\section{Energy positivity and the Fermi quantisation of the Dirac field}

The Dirac equation has solutions of negative frequency, and these carry negative energy. We show that, for this reason, a Dirac field quantised with commutators has no ground state, whereas the same field quantised with anticommutators has one.

\subsection{Premises}

Consider a free field $\psi(\mathbf x)$ with $N$ components in $D$ space dimensions, obeying
\begin{equation}
i\hbar\,\partial_t\psi=h(-i\hbar\nabla)\,\psi,\qquad
h(\mathbf p)=v\,\boldsymbol\alpha\cdot\mathbf p+\beta\Delta ,
\label{eq:dirac}
\end{equation}
with $\Delta>0$ and Hermitian $N\times N$ matrices that satisfy
\begin{equation}
\alpha_i\alpha_j+\alpha_j\alpha_i=2\delta_{ij},\qquad
\alpha_i\beta+\beta\alpha_i=0,\qquad \beta^2=1 .
\label{eq:clifford}
\end{equation}
For a relativistic particle of spin $1/2$ and mass $m$ we have $D=3$, $N=4$, $v=c$ and $\Delta=mc^2$. For $D=2$ the Pauli matrices satisfy \eqref{eq:clifford} with $N=2$. The field lives in a periodic box of volume $V$, and we keep the momenta with $|\mathbf p|\le\Lambda$, so that every mode sum is finite. The quantum theory is defined by four premises.

\begin{enumerate}
\item[(P1)] The energy and the charge are
\begin{equation}
H=\int d^Dx\,\psi^\dagger h(-i\hbar\nabla)\psi,\qquad
Q=e\int d^Dx\,\psi^\dagger\psi ,
\label{eq:HQ}
\end{equation}
with the operators in the order written. The constant $e$ includes the sign of the charge.

\item[(P2)] The states form a space with a positive definite inner product. The field operators map this space into itself, and the dagger denotes the adjoint.

\item[(P3)] With $[A,B]_\eta=AB-\eta BA$, the equal-time brackets are
\begin{equation}
[\psi_a(\mathbf x),\psi_b^\dagger(\mathbf y)]_\eta
=\frac{\delta_{ab}}{V}\sum_{\mathbf p}e^{i\mathbf p\cdot(\mathbf x-\mathbf y)/\hbar},
\qquad
[\psi_a(\mathbf x),\psi_b(\mathbf y)]_\eta=0 .
\label{eq:fieldbracket}
\end{equation}
Here either $\eta=+1$ (commutators, Bose quantisation) or $\eta=-1$ (anticommutators, Fermi quantisation). The sum divided by $V$ is the delta function on the retained modes.

\item[(P4)] The energy is bounded below, and its lowest value is attained by an eigenstate of $H$, the ground state.
\end{enumerate}

Premise (P4) is what we mean by energy positivity: after subtraction of a constant, no state has negative energy. The task is to find which $\eta$ is compatible with it.

\subsection{Mode expansion}

By \eqref{eq:clifford} the cross terms in the square of $h(\mathbf p)$ cancel, so that
\begin{equation}
h(\mathbf p)^2=E_p^2,\qquad E_p=\sqrt{v^2p^2+\Delta^2}\ge\Delta .
\label{eq:Ep}
\end{equation}
The eigenvalues of $h(\mathbf p)$ are therefore $\pm E_p$. The same relations give $\alpha_i=-\beta\alpha_i\beta$ and $\beta=-\alpha_1\beta\alpha_1$. By the cyclic property of the trace, each of these matrices has a trace equal to its own negative, hence zero. Thus $h(\mathbf p)$ is traceless, and each sign occurs $N/2$ times.

Choose orthonormal eigenvectors, labelled by $s=1,\dots,N/2$, with
\begin{equation}
h(\mathbf p)\,u_s(\mathbf p)=E_p\,u_s(\mathbf p),\qquad
h(-\mathbf p)\,w_s(\mathbf p)=-E_p\,w_s(\mathbf p).
\label{eq:spinors}
\end{equation}
The vectors $u_s(\mathbf p)$ and $w_s(-\mathbf p)$ belong to different eigenvalues of the same Hermitian matrix. Together they form a basis, with
\begin{equation}
u_s^\dagger(\mathbf p)u_{s'}(\mathbf p)=w_s^\dagger(\mathbf p)w_{s'}(\mathbf p)=\delta_{ss'},
\qquad u_s^\dagger(\mathbf p)w_{s'}(-\mathbf p)=0 .
\label{eq:ortho}
\end{equation}
Writing $k=(\mathbf p,s)$ and $E_k=E_p$, we can expand the field at a fixed time as
\begin{equation}
\psi(\mathbf x)=\frac{1}{\sqrt V}\sum_k\left[b_k\,u_s(\mathbf p)\,e^{i\mathbf p\cdot\mathbf x/\hbar}
+d_k^\dagger\,w_s(\mathbf p)\,e^{-i\mathbf p\cdot\mathbf x/\hbar}\right].
\label{eq:expansion}
\end{equation}
Calling the second coefficient $d_k^\dagger$ is a choice of notation and assumes nothing about its algebra.

Now insert \eqref{eq:expansion} into \eqref{eq:HQ}. By \eqref{eq:spinors}, the operator $h(-i\hbar\nabla)$ multiplies the first term by $E_p$ and the second by $-E_p$. The integral over the box sets the two momenta equal in the products $b^\dagger b$ and $dd^\dagger$. In the mixed products $b^\dagger d^\dagger$ and $db$ it sets them opposite, and these terms vanish by the last relation in \eqref{eq:ortho}. What remains is
\begin{equation}
H=\sum_kE_k\left(b_k^\dagger b_k-d_kd_k^\dagger\right),\qquad
Q=e\sum_k\left(b_k^\dagger b_k+d_kd_k^\dagger\right).
\label{eq:modes}
\end{equation}
No operators have been interchanged, so \eqref{eq:modes} holds for both values of $\eta$.

\subsection{Brackets and equations of motion}

The orthogonality relations invert the expansion:
\begin{equation}
b_k=\int\frac{d^Dx}{\sqrt V}\,e^{-i\mathbf p\cdot\mathbf x/\hbar}\,u_s^\dagger(\mathbf p)\psi(\mathbf x),
\qquad
d_k^\dagger=\int\frac{d^Dx}{\sqrt V}\,e^{i\mathbf p\cdot\mathbf x/\hbar}\,w_s^\dagger(\mathbf p)\psi(\mathbf x).
\label{eq:inverse}
\end{equation}
In the bracket of one of these operators with the adjoint of another, \eqref{eq:fieldbracket} reduces the two integrals to a Kronecker delta in momentum times one of the spinor products \eqref{eq:ortho}. Hence
\begin{equation}
[b_k,b_l^\dagger]_\eta=\delta_{kl},\qquad
[d_k^\dagger,d_l]_\eta=\delta_{kl},\qquad
[b_k,d_l]_\eta=0 .
\label{eq:brackets}
\end{equation}
The brackets among the $b_k$ and $d_k^\dagger$ themselves vanish, because all these operators are linear in $\psi$. In the second relation $d^\dagger$ stands first, since it is $d^\dagger$ that accompanies $b$ in the field.

For $\eta^2=1$, expanding the right-hand side verifies the identity
\begin{equation}
[A,BC]=[A,B]_\eta\,C+\eta\,B\,[A,C]_\eta ,
\end{equation}
in which the bracket without a subscript is the commutator. Applied to \eqref{eq:modes} with \eqref{eq:brackets}, it gives $[b_k,H]=E_kb_k$ and $[d_k^\dagger,H]=-E_kd_k^\dagger$. These relations and their adjoints read
\begin{equation}
\begin{aligned}
[H,b_k^\dagger]&=E_kb_k^\dagger, & [H,b_k]&=-E_kb_k,\\
[H,d_k^\dagger]&=E_kd_k^\dagger, & [H,d_k]&=-E_kd_k .
\end{aligned}
\label{eq:ladder}
\end{equation}
The Heisenberg equation $i\hbar\dot A=[A,H]$ then yields $b_k\propto e^{-iE_kt/\hbar}$ and $d_k^\dagger\propto e^{iE_kt/\hbar}$, so the field \eqref{eq:expansion} obeys \eqref{eq:dirac} for either $\eta$. The equation of motion does not decide between the two statistics.

Equation \eqref{eq:ladder} also shows that $d_k$ lowers the energy by $E_k$. If $H|\chi\rangle=\mathcal E|\chi\rangle$, then
\begin{equation}
H\,d_k^{\,n}|\chi\rangle=(\mathcal E-nE_k)\,d_k^{\,n}|\chi\rangle .
\label{eq:descent}
\end{equation}
A ground state must therefore be annihilated by every $d_k$. The question is whether the algebra permits such a state.

\subsection{Commutators admit no ground state}

For $\eta=+1$, \eqref{eq:brackets} gives $d_kd_k^\dagger=d_k^\dagger d_k-1$, and so
\begin{equation}
H=\sum_kE_k\left(b_k^\dagger b_k-d_k^\dagger d_k\right)+\sum_kE_k .
\label{eq:Hbose}
\end{equation}
The same relation, together with (P2), implies for any state that
\begin{equation}
\|d_k\chi\|^2=\langle\chi|d_k^\dagger d_k|\chi\rangle
=\|d_k^\dagger\chi\|^2+\|\chi\|^2\ge\|\chi\|^2 .
\label{eq:norm}
\end{equation}
Thus $d_k$ annihilates no nonzero state. Starting from any eigenstate, all the vectors in \eqref{eq:descent} are nonzero, and their energies decrease without bound. This contradicts (P4).

The descent is explicit in the Fock space built on the empty state $|\emptyset\rangle$, the normalised state annihilated by $\psi$ and hence by all $b_k$ and $d_k^\dagger$. By \eqref{eq:modes} its energy is zero. Repeated use of \eqref{eq:brackets} gives $d_k^\dagger d_k^{\,n}=d_k^{\,n}d_k^\dagger+n\,d_k^{\,n-1}$, and therefore
\begin{equation}
\|d_k^{\,n}\emptyset\|^2=n!,\qquad
H\,d_k^{\,n}|\emptyset\rangle=-nE_k\,d_k^{\,n}|\emptyset\rangle,\qquad n=0,1,2,\dots
\label{eq:tower}
\end{equation}

Three modifications fail to remove the contradiction. First, reordering the operators in $H$ adds a constant, because their commutators are numbers, and leaves \eqref{eq:descent} intact. Second, postulating a state with $d_k|0\rangle=0$ and $\langle0|0\rangle=1$ gives $\langle0|d_kd_k^\dagger|0\rangle=-1$. The state $d_k^\dagger|0\rangle$ then has negative squared norm, against (P2). Third, one may reverse the sign of the bracket by hand and impose $[d_k,d_l^\dagger]=\delta_{kl}$. Then \eqref{eq:modes} becomes
\begin{equation}
H=\sum_kE_k\left(b_k^\dagger b_k-d_k^\dagger d_k\right)-\sum_kE_k .
\end{equation}
Now $[H,d_k^\dagger]=-E_kd_k^\dagger$ and $\|d_k^\dagger\chi\|^2=\|d_k\chi\|^2+\|\chi\|^2$, so the same unbounded descent occurs with $d_k^\dagger$ in place of $d_k$.

\subsection{Anticommutators give a stable vacuum}

For $\eta=-1$ the bracket is symmetric in its arguments, and \eqref{eq:brackets} gives $d_kd_k^\dagger=1-d_k^\dagger d_k$. The interchange now changes the sign of the operator term, and \eqref{eq:modes} becomes
\begin{equation}
H=\sum_kE_k\left(b_k^\dagger b_k+d_k^\dagger d_k-1\right),\qquad
Q=e\sum_k\left(b_k^\dagger b_k-d_k^\dagger d_k+1\right).
\label{eq:fermi}
\end{equation}

This algebra is compatible with (P2). Number all the $b_k$ and $d_k$ as $c_1,\dots,c_K$, and represent them on a product of $K$ two-dimensional spaces by
\begin{equation}
c_j=\sigma_z^{\otimes(j-1)}\otimes a\otimes 1^{\otimes(K-j)},\qquad
a=\begin{pmatrix}0&1\\0&0\end{pmatrix}.
\end{equation}
The relations $aa^\dagger+a^\dagger a=1$, $a^2=0$ and $a\sigma_z=-\sigma_za$ reproduce all the required anticommutators, and the standard inner product on this space is positive definite.

Since $c_j^2=0$, the number operator $n_j=c_j^\dagger c_j$ obeys
\begin{equation}
n_j^2=c_j^\dagger(1-c_j^\dagger c_j)c_j=n_j .
\end{equation}
Its eigenvalues are $0$ and $1$, which is the exclusion principle. The $n_j$ commute and so have common eigenvectors. If $n_j=1$ in such a vector, applying $c_j$ preserves its norm, sets $n_j$ to zero and leaves the other occupations unchanged. Emptying each occupied mode in turn leads to a vacuum $|0\rangle$ with $b_k|0\rangle=d_k|0\rangle=0$. By \eqref{eq:fermi} its energy and charge are
\begin{equation}
E_0=-\sum_kE_k=-\frac N2\sum_{\mathbf p}E_p,\qquad
Q_0=e\,\frac N2\sum_{\mathbf p}1 .
\label{eq:vacuum}
\end{equation}
The vacuum energy is $-2E_p$ per momentum for the four-component field in three dimensions, and $-E_p$ per momentum for a two-component field. Up to a phase, $|0\rangle=\prod_kd_k|\emptyset\rangle$: each negative-energy mode is filled once, and $d_k^2=0$ ends the descent \eqref{eq:descent} there.

For any state,
\begin{equation}
\langle\chi|(H-E_0)|\chi\rangle=\sum_kE_k\left(\|b_k\chi\|^2+\|d_k\chi\|^2\right)\ge0 ,
\label{eq:positive}
\end{equation}
so (P4) holds. Measured from the vacuum, $b_k^\dagger$ creates a particle of energy $E_k$ and charge $e$, and $d_k^\dagger$ creates an antiparticle of energy $E_k$ and charge $-e$. Because $b_k^\dagger b_l^\dagger=-b_l^\dagger b_k^\dagger$, and likewise for $d^\dagger$, states of identical quanta are antisymmetric under exchange.

We have shown that, for the free field \eqref{eq:dirac} with premises (P1)--(P3), \emph{a ground state exists if and only if $\eta=-1$}. The result holds for every box size and every cutoff, since a single negative-energy mode suffices to exclude commutators.

\subsection{Illustration: gapped graphene on hexagonal boron nitride}

As a model of graphene on hexagonal boron nitride, assume $g=4$ independent two-component fields in $D=2$, one for each electron spin and each valley $\tau=\pm1$, with
\begin{equation}
h_\tau(\mathbf p)=v\left(\tau p_x\sigma_x+p_y\sigma_y\right)+\Delta\sigma_z .
\end{equation}
The Pauli matrices act on the two sublattices, and the substrate is represented by the sublattice energies $\pm\Delta$. Each $h_\tau$ satisfies \eqref{eq:clifford}. The $b$ quanta are conduction electrons and the $d$ quanta are valence holes. We assume a velocity $v$ of 10⁶ m/s, a half gap $\Delta$ of 20 meV and a cutoff $v\Lambda$ of 0.5 eV. The numbers below belong to this model.

In a periodic square of side $L$ equal to 100 nm, the momenta are $\mathbf p=(2\pi\hbar/L)(j_1,j_2)$ with integers $j_1$ and $j_2$, and the energy scale $2\pi\hbar v/L$ is 41.4 meV. The cutoff admits 465 momenta, and hence 1860 negative-energy modes in the four fields. With anticommutators, summing \eqref{eq:vacuum} over the fields gives
\begin{equation}
E_0=-g\sum_{\mathbf p}E_p=-626\ \mathrm{eV}.
\end{equation}
Replacing the sum by an integral, and using $v^2p\,dp=E\,dE$ and $E_\Lambda=\sqrt{v^2\Lambda^2+\Delta^2}$, gives the closed form
\begin{equation}
E_0\simeq-\frac{gL^2}{(2\pi\hbar)^2}\int_0^\Lambda 2\pi p\,E_p\,dp
=-\frac{gL^2\left(E_\Lambda^3-\Delta^3\right)}{6\pi\hbar^2v^2}
=-614\ \mathrm{eV},
\end{equation}
which differs from the sum by 1.9 percent. By \eqref{eq:positive} no state lies below the vacuum. An excitation with the charge of the vacuum contains equal numbers of electrons and holes, so the lowest one is a pair at $\mathbf p=0$, with energy $2\Delta$, or 40 meV.

With commutators, the same Hamiltonian has the states \eqref{eq:tower}. Their energies are measured from the same zero, that of the empty state. Placing $n$ quanta in a single negative-energy mode at $\mathbf p=0$ gives the energy $-n\Delta$. At $n=\lfloor|E_0|/\Delta\rfloor+1$, which is 31277, this one mode already lies below the entire filled valence band of the Fermi theory, and each further quantum lowers the energy by another 20 meV.

How low can the energy go when $n$ quanta are added to the empty state and may occupy any of the modes? The plot shows this lowest energy for $L=100$ nm, $\Delta=20$ meV and $v\Lambda=0.5$ eV, with mode sums replaced by integrals in the curves, while the marked values are those of the discrete sum. With anticommutators the modes fill one by one from the bottom, so the energy reaches a minimum when the valence band is full and rises as the conduction band fills, whereas with commutators all quanta enter the deepest mode and the energy $-nE_\Lambda$ falls without bound.

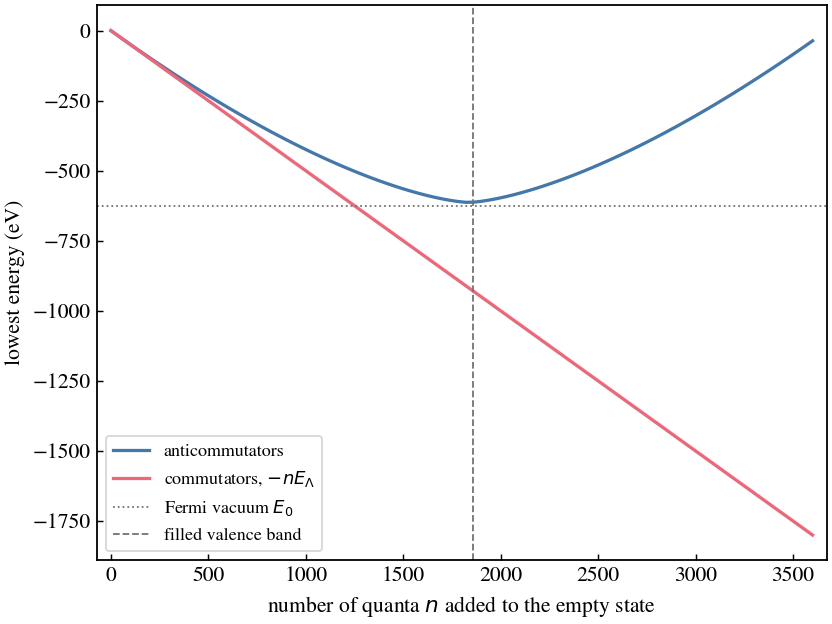

